What a scratch tells about the particle and the pad

A soft buff pad presses an oversized alumina particle into an aluminium film and drags it along. The groove left behind has a depth and a width. Together with one calibration scratch, these readings yield three unknowns: the particle radius R, the film hardness H and the contact modulus E* of the pad. Cover the text below each "Predict" until you have an answer.

THE MODEL

• The particle is a rigid sphere. The pad holds it so that it slides without rolling, and supplies its whole normal load F.
• The pad closes onto the film around the particle. Its force follows the Hertz law, F = (4/3) E* √R δ^(3/2), extrapolated to an indentation δ as large as the particle. The inferred E* is therefore the modulus defined by this extrapolation.
• The film deforms plastically, without pile-up or elastic recovery. During sliding, the front half of the contact carries the load. H is the normal load divided by the projected area of that half.
• The groove depth d is much less than R.

THE READINGS

These values are made for the exercise and rounded as data are. Each ± is a standard uncertainty that includes rounding, and the errors are independent.

Particle scratch:
depth d = 6.1 ± 0.3 nm
full width at the film surface w = 110 ± 4 nm

Calibration scratch, made on the same film by a rigid spherical tip that obeys the same ploughing rule with the same H:
normal load P = 0.200 ± 0.002 mN
full width W = 1010 ± 20 nm

STEP 1: THE LOAD FROM THE PAD

Predict: how far does the particle indent the pad?

The top of the sphere stands 2R − d above the film surface, and the pad around it touches that surface. Hence δ = 2R − d, which is 2R to leading order in d/R. The Hertz law gives

F = (4/3) E* √R (2R)^(3/2) = (8√2/3) E* R² = 3.77 E* R².

STEP 2: THE LOAD ON THE FILM

Predict: what projected area carries this load?

At the film surface the sphere has a circular section of radius a = w/2. Pythagoras gives a² = R² − (R − d)² = 2Rd − d², or 2Rd to leading order. The front half has projected area πa²/2 = πRd, so

F = πHRd.

Equating the two loads gives the scratch depth:

d = [8√2/(3π)] E* R/H = 1.20 E* R/H.

STEP 3: INVERT

Predict: can d and w alone determine E*?

They cannot. Doubling both E* and H leaves d unchanged, and w² = 8Rd is then unchanged too. The particle scratch fixes the radius and the ratio of the other two unknowns:

R = w²/(8d)
E*/H = [3π/(8√2)] d/R = (3π/√2)(d/w)².

The calibration scratch supplies the missing scale. Its load-bearing area is half a disc of diameter W, which is πW²/8. Therefore

H = 8P/(πW²)
E* = 12√2 P d²/(w²W²).

Insert the readings:

R = 248 nm
H = 0.499 GPa
E* = 10.2 MPa.

As a check, the pad formula gives F = 2370 nN. The two ploughing areas give F = P(w/W)² = 2370 nN, the same load.

STEP 4: CARRY THE ERRORS THROUGH

Predict: which reading contributes most to the uncertainty of E*?

Take logarithms, so that powers become factors, and keep first-order changes:

δR/R = 2 δw/w − δd/d
δH/H = δP/P − 2 δW/W
δE*/E* = δP/P + 2 δd/d − 2 δw/w − 2 δW/W.

Here δ before a symbol means a small error in that quantity. Write u for a relative standard uncertainty, such as u_d = σ_d/d. Squaring and averaging removes the cross terms between independent readings:

u_R² = u_d² + 4u_w²
u_H² = u_P² + 4u_W²
u_E² = u_P² + 4(u_d² + u_w² + u_W²).

The separate contributions to u_E are:

depth: 2u_d = 9.8 %
particle-scratch width: 2u_w = 7.3 %
calibration width: 2u_W = 4.0 %
calibration load: u_P = 1.0 %

The depth contributes most. The inferred parameters, with standard uncertainties, are:

R = 248 ± 22 nm
H = 0.499 ± 0.020 GPa
E* = 10.2 ± 1.3 MPa

STEP 5: USE THE RESULT WITHOUT COUNTING ERRORS TWICE

Predict: if the depth reading is too high, which way do R and E* move?

R falls and E* rises. A width reading that is too high does the reverse. The product of the two relative errors therefore has a negative average:

⟨(δR/R)(δE*/E*)⟩ = −(2u_d² + 4u_w²).

Dividing by u_R u_E gives a correlation coefficient of −0.89.

The errors of E* and H are also linked, because both contain P/W². Consider a second particle of known diameter D₂ = 1000 nm, under the same pad and on the same film. Its predicted scratch depth is

d₂ = [8√2/(3π)] (E*/H)(D₂/2) = 4D₂(d/w)².

Predict: does a better calibration scratch sharpen this forecast?

It does not, since P and W have cancelled. With D₂ taken as known without error, the relative uncertainty is 2√(u_d² + u_w²), so

d₂ = 12.3 ± 1.5 nm.

Treating E* and H as independent would give √(u_E² + u_H²) = 13.5 % instead of the correct 12.2 %.

STEP 6: TEST THE SHALLOW-GROOVE PREMISE

Now keep d in both δ = 2R − d and a² = 2Rd − d². The width relation gives 2R − d = w²/(4d). With s = 4d²/w², the force balance then yields

R = [w²/(8d)](1 + s)
E*/H = (3π/√2)(d/w)²/√(1 + s).

The calibration formula for H contains no depth and does not change. Here s = 1.2 %. The corrections raise R by 1.2 % and lower E* by 0.61 %. Both are smaller than the corresponding uncertainties, u_R = 8.8 % and u_E = 13 %.

The plot below shows the sizes of both corrections and the uncertainties from Step 4 against groove depth, with w = 110 ± 4 nm, σ_d = 0.3 nm and the calibration readings held fixed. At the measured depth both corrections lie well below the uncertainties. In deeper grooves of the same width, the correction to R overtakes u_R first, and the correction to E* overtakes u_E only at a larger depth.

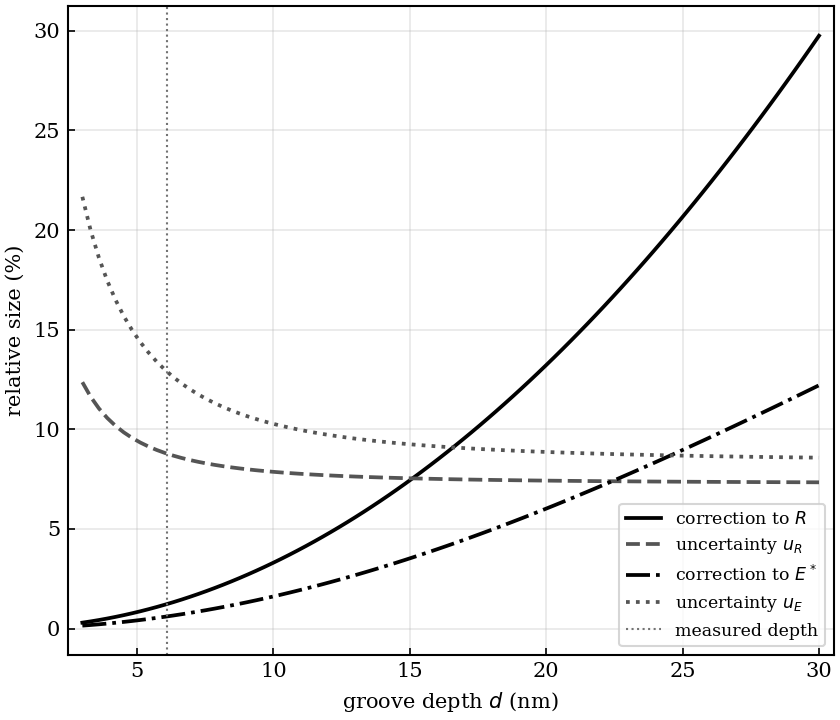

STEP 7: AN INDEPENDENT CHECK

One further made-up reading was held back. A particle counter assigns the oversized alumina particles a diameter of 500 ± 20 nm. The scratch gives 2R = 496 ± 44 nm. The difference is 4.1 nm, less than its combined standard uncertainty of 48 nm. The scratch and the counter therefore agree on the particle size. This comparison tests the groove geometry, w² = 8Rd; it does not test the Hertz extrapolation, which enters through E*.